# Diffusion limit for active oxidation of silicon carbide

**Result.** Initially bare silicon carbide in a dilute O₂-bearing carrier gas oxidises actively, by SiC + O₂ = SiO + CO, without forming silica as long as the bulk oxygen pressure stays below

$$p^*_{\mathrm{O_2}}=p^\circ\left(\frac{D_{\mathrm{SiO}}}{D_{\mathrm{O_2}}}\right)^{1/2}\left\{K\left(\frac{D_{\mathrm{CO}}}{D_{\mathrm{SiO}}}\right)^{1/2}\right\}^{1/4}.$$

Here $K$ is the equilibrium constant of

$$\mathrm{SiC(s)+2\,SiO_2(s)=3\,SiO(g)+CO(g)},$$

$D_i$ is the diffusivity of species $i$ in the carrier gas, and $p^\circ$ = 100 kPa is the standard pressure, so that $K$ is a pure number.

**Premises.**

- The gases are ideal, the temperature is uniform, and O₂, SiO and CO are dilute, so each diffuses independently and the net flow normal to the surface is neglected.
- Gas is exchanged at the surface by the contact model of Problem 1: parcels of bulk gas touch the surface for a time $\tau$, at rest and as half-spaces, and are then replaced.
- The surface consumes O₂ so fast that the oxygen pressure there is set to zero.
- The bulk gas contains no SiO and, except in Problems 5 and 6(d), no CO.
- The species do not react with one another inside the boundary layer.
- SiC and SiO₂ are pure solids of unit activity. Free carbon, free silicon and nitrides are left out.

Superscripts s and b mark the surface and the bulk gas. Fluxes are molar, per unit area.

## Problem 1. The boundary layer

Parcels of bulk gas touch the surface for a time $\tau$ and are then replaced. During contact the gas is at rest and deep enough to be treated as a half-space. Show that the mean flux of species $i$ from the surface into the gas is

$$\bar J_i=h_i\,\frac{p_i^{s}-p_i^{b}}{RT},\qquad h_i=2\sqrt{\frac{D_i}{\pi\tau}},$$

and that the equivalent layer thickness $\delta_i=D_i/h_i$ is proportional to $D_i^{1/2}$.

**Solution.** Let $x$ be the distance from the surface and $t$ the time since contact began. The concentration obeys $\partial c_i/\partial t=D_i\,\partial^2c_i/\partial x^2$. It starts at $c_i^b$ everywhere and is held at $c_i^s$ at $x=0$. The solution is

$$c_i=c_i^s+(c_i^b-c_i^s)\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{D_it}}\right).$$

The error function has slope $2/\sqrt\pi$ at the origin, so the flux leaving the surface is

$$J_i(t)=-D_i\left.\frac{\partial c_i}{\partial x}\right|_{x=0}=(c_i^s-c_i^b)\sqrt{\frac{D_i}{\pi t}}.$$

Its average over the contact follows from $\int_0^\tau t^{-1/2}\,dt=2\tau^{1/2}$:

$$\bar J_i=\frac1\tau\int_0^\tau J_i\,dt=2\sqrt{\frac{D_i}{\pi\tau}}\,(c_i^s-c_i^b).$$

Inserting $c_i=p_i/RT$ gives the stated flux. The thickness is

$$\delta_i=\frac{D_i}{h_i}=\frac12\sqrt{\pi D_i\tau},$$

which is proportional to $D_i^{1/2}$. The transfer coefficient $h_i$ is therefore also proportional to $D_i^{1/2}$, with the same factor for all species.

## Problem 2. Surface pressures during active oxidation

Show that a bare SiC surface under a bulk oxygen pressure $p_{\mathrm{O_2}}$ carries the product pressures

$$p_{\mathrm{SiO}}^s=\left(\frac{D_{\mathrm{O_2}}}{D_{\mathrm{SiO}}}\right)^{1/2}p_{\mathrm{O_2}},\qquad p_{\mathrm{CO}}^s=\left(\frac{D_{\mathrm{O_2}}}{D_{\mathrm{CO}}}\right)^{1/2}p_{\mathrm{O_2}}.$$

**Solution.** The reaction SiC + O₂ = SiO + CO releases one mole of SiO and one mole of CO for each mole of O₂ that arrives. Hence

$$-J_{\mathrm{O_2}}=J_{\mathrm{SiO}}=J_{\mathrm{CO}}.$$

With zero oxygen at the surface and no products in the bulk, the flux law of Problem 1 turns this into

$$h_{\mathrm{O_2}}p_{\mathrm{O_2}}=h_{\mathrm{SiO}}p_{\mathrm{SiO}}^s=h_{\mathrm{CO}}p_{\mathrm{CO}}^s.$$

Since $h_i\propto D_i^{1/2}$, division gives the two pressures. They hold throughout the contact, because all three instantaneous fluxes fall as $t^{-1/2}$ and their ratios stay fixed. This agrees with the constant surface concentrations assumed in Problem 1.

A product that diffuses more slowly than oxygen must build up a surface pressure above $p_{\mathrm{O_2}}$ to leave at the required rate.

## Problem 3. The limit

Show that silica has no tendency to form on the bare surface for $p_{\mathrm{O_2}}<p^*_{\mathrm{O_2}}$, that it tends to form for $p_{\mathrm{O_2}}>p^*_{\mathrm{O_2}}$, and that $p^*_{\mathrm{O_2}}$ has the form given at the head of this entry.

**Solution.** Define the reaction quotient at the surface,

$$Q=\left(\frac{p_{\mathrm{SiO}}^s}{p^\circ}\right)^3\frac{p_{\mathrm{CO}}^s}{p^\circ}.$$

The Gibbs energy of SiC + 2SiO₂ = 3SiO + CO at these pressures is $\Delta G=RT\ln(Q/K)$. If $Q<K$, the forward direction is favoured, and silica touching SiC is consumed. If $Q>K$, the reverse direction is favoured, and SiO and CO deposit silica together with SiC. The limit is $Q=K$.

With the pressures of Problem 2,

$$Q=\left(\frac{D_{\mathrm{O_2}}}{D_{\mathrm{SiO}}}\right)^{3/2}\left(\frac{D_{\mathrm{O_2}}}{D_{\mathrm{CO}}}\right)^{1/2}\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^4 .$$

$Q$ rises with $p_{\mathrm{O_2}}$, so there is one crossing. Setting $Q=K$ and taking the fourth root gives

$$p^*_{\mathrm{O_2}}=p^\circ K^{1/4}\,\frac{D_{\mathrm{SiO}}^{3/8}D_{\mathrm{CO}}^{1/8}}{D_{\mathrm{O_2}}^{1/2}}.$$

Writing $D_{\mathrm{SiO}}^{3/8}=D_{\mathrm{SiO}}^{1/2}D_{\mathrm{SiO}}^{-1/8}$ and collecting factors yields the form at the head of the entry. The contact time $\tau$ has cancelled.

## Problem 4. Distance from the limit, pressure and temperature

Let

$$g=\left(\frac{D_{\mathrm{SiO}}}{D_{\mathrm{O_2}}}\right)^{3/8}\left(\frac{D_{\mathrm{CO}}}{D_{\mathrm{O_2}}}\right)^{1/8},\qquad p^*_{\mathrm{O_2}}=p^\circ gK^{1/4}.$$

Show that:

1. $Q/K=(p_{\mathrm{O_2}}/p^*_{\mathrm{O_2}})^4$.
2. At fixed temperature the limit does not depend on the total pressure $P$, if every $D_i$ varies as $1/P$.
3. If $g$ and the standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are independent of temperature, a given oxygen pressure is the limit at

$$T^*=\frac{\Delta H^\circ}{\Delta S^\circ-4R\ln[p_{\mathrm{O_2}}/(p^\circ g)]}.$$

**Solution.**

1. $Q$ is proportional to $p_{\mathrm{O_2}}^4$ and equals $K$ at $p^*_{\mathrm{O_2}}$. The ratio follows.

2. The factor $g$ contains ratios of diffusivities. A common factor $1/P$ cancels from them, and $K$ depends on temperature alone.

3. From $\ln K=-\Delta H^\circ/(RT)+\Delta S^\circ/R$ and the limit condition $K=[p_{\mathrm{O_2}}/(p^\circ g)]^4$,

$$-\frac{\Delta H^\circ}{RT^*}+\frac{\Delta S^\circ}{R}=4\ln\frac{p_{\mathrm{O_2}}}{p^\circ g}.$$

Solving for $T^*$ gives the stated expression. Differentiating $\ln p^*_{\mathrm{O_2}}$ under the same premises gives the slope

$$\frac{d\ln p^*_{\mathrm{O_2}}}{dT}=\frac{\Delta H^\circ}{4RT^2}.$$

For an endothermic reaction, heating widens the range of active oxidation.

## Problem 5. Carbon monoxide in the bulk gas

Let the bulk gas now contain CO at pressure $p_{\mathrm{CO}}^b$. Call the new limit $y\,p^*_{\mathrm{O_2}}$, and let

$$\beta=\frac{p_{\mathrm{CO}}^b}{(D_{\mathrm{O_2}}/D_{\mathrm{CO}})^{1/2}\,p^*_{\mathrm{O_2}}}.$$

Show that $y^3(y+\beta)=1$, that $y<1$ for $\beta>0$, and that $y=1-\beta/4+O(\beta^2)$.

**Solution.** The CO flux is now driven by $p_{\mathrm{CO}}^s-p_{\mathrm{CO}}^b$, so

$$p_{\mathrm{CO}}^s=p_{\mathrm{CO}}^b+\left(\frac{D_{\mathrm{O_2}}}{D_{\mathrm{CO}}}\right)^{1/2}p_{\mathrm{O_2}}.$$

The SiO pressure keeps its earlier form. Relative to their values at the CO-free limit, the surface pressures of SiO and CO are $y$ and $y+\beta$. Both states satisfy $Q=K$, hence $y^3(y+\beta)=1$.

For $y>0$ the left side increases with $y$. At $y=1$ it equals $1+\beta$, which exceeds 1, so the root lies below 1. Solving for $\beta$ gives $\beta=y^{-3}-y$, whose slope at $y=1$ is $-4$. The inverse function has slope $-1/4$ there, which proves the expansion. Bulk CO therefore lowers the oxygen limit.

## Problem 6. CVD SiC film in nitrogen

A CVD SiC film is held at 1550 K in nitrogen at a total pressure of 100 kPa, with nitridation neglected. The following parameters are assumed for a model of this system:

| Assumed parameter | Value |
|---|---|
| $\Delta H^\circ$ of SiC + 2SiO₂ = 3SiO + CO | 1400 kJ/mol |
| $\Delta S^\circ$ of the same reaction | 650 J/(mol K) |
| $D_{\mathrm{O_2}}$ in the hot nitrogen | 3.2 cm²/s |
| $D_{\mathrm{SiO}}$ in the hot nitrogen | 2.4 cm²/s |
| $D_{\mathrm{CO}}$ in the hot nitrogen | 3.3 cm²/s |

(a) Find the oxygen limit and the surface pressures there. (b) Classify bulk oxygen pressures of 20 Pa and 100 Pa. (c) Find the temperature at which the higher of these pressures becomes the limit. (d) Find the limit when the nitrogen also carries 20 Pa of CO.

**Solution.**

**(a)** The equilibrium constant is

$$K=\exp\left(-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}\right),$$

with the value 5.93 × 10⁻¹⁴. The diffusion factor $g$ of Problem 4 is 0.901. The limit is therefore

**$p^*_{\mathrm{O_2}}$ = 44.5 Pa.**

By Problem 2, the surface pressures at the limit are 51.4 Pa of SiO and 43.8 Pa of CO. Together they make up a fraction 9.51 × 10⁻⁴ of the total pressure. This is below one hundredth, consistent with the premise of dilute species.

**(b)** Problem 4 gives the ratio $Q/K$ for a bare surface:

| Bulk O₂ pressure (Pa) | $Q/K$ | Outcome on bare SiC |
|---|---|---|
| 20 | 0.0409 | active oxidation, no silica |
| 100 | 25.6 | silica tends to form |

**(c)** With $g$, $\Delta H^\circ$ and $\Delta S^\circ$ held constant, 100 Pa becomes the limit at $T^*$ = 1598 K. This lies above the film temperature, in line with the tendency of silica to form on the bare film at this oxygen pressure. At the film temperature, the relative slope $d\ln p^*_{\mathrm{O_2}}/dT$ is 0.0175 per kelvin.

The oxygen limit $p^*_{\mathrm{O_2}}$ for CO-free nitrogen is plotted against temperature, with $\Delta H^\circ$ = 1400 kJ/mol, $\Delta S^\circ$ = 650 J/(mol K) and $g$ = 0.901 held fixed. Below the curve bare SiC oxidises actively, and above it silica tends to form. At the film temperature the curve passes between the two bulk pressures of part (b), and it meets the higher one at $T^*$.

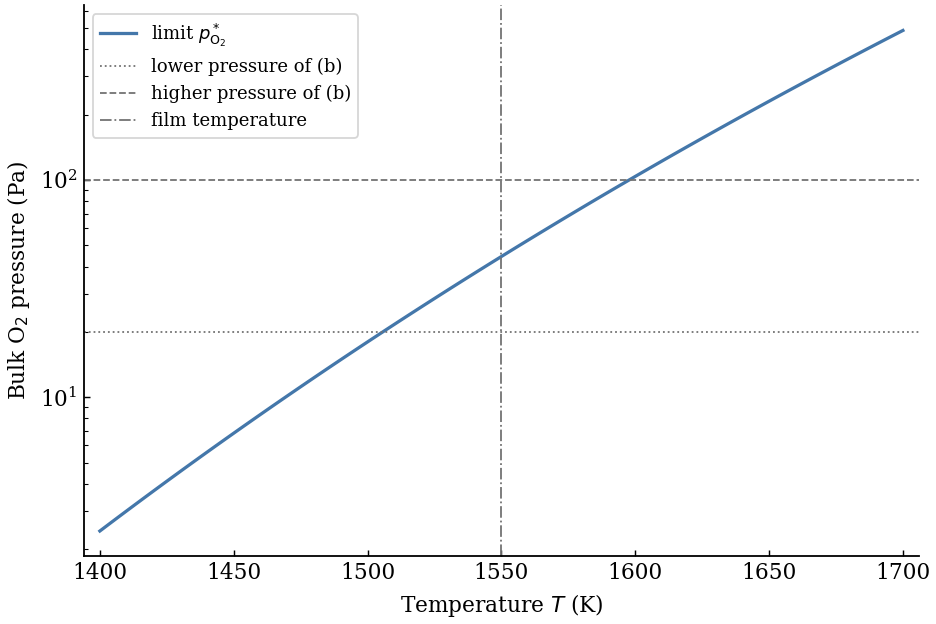

**(d)** Here $\beta$ = 0.457, and the positive root of $y^3(y+\beta)=1$ is $y$ = 0.903. The limit falls to 40.1 Pa.

These numbers belong to the model with the assumed parameters. The formula for $p^*_{\mathrm{O_2}}$ rests on the premises listed at the head of the entry.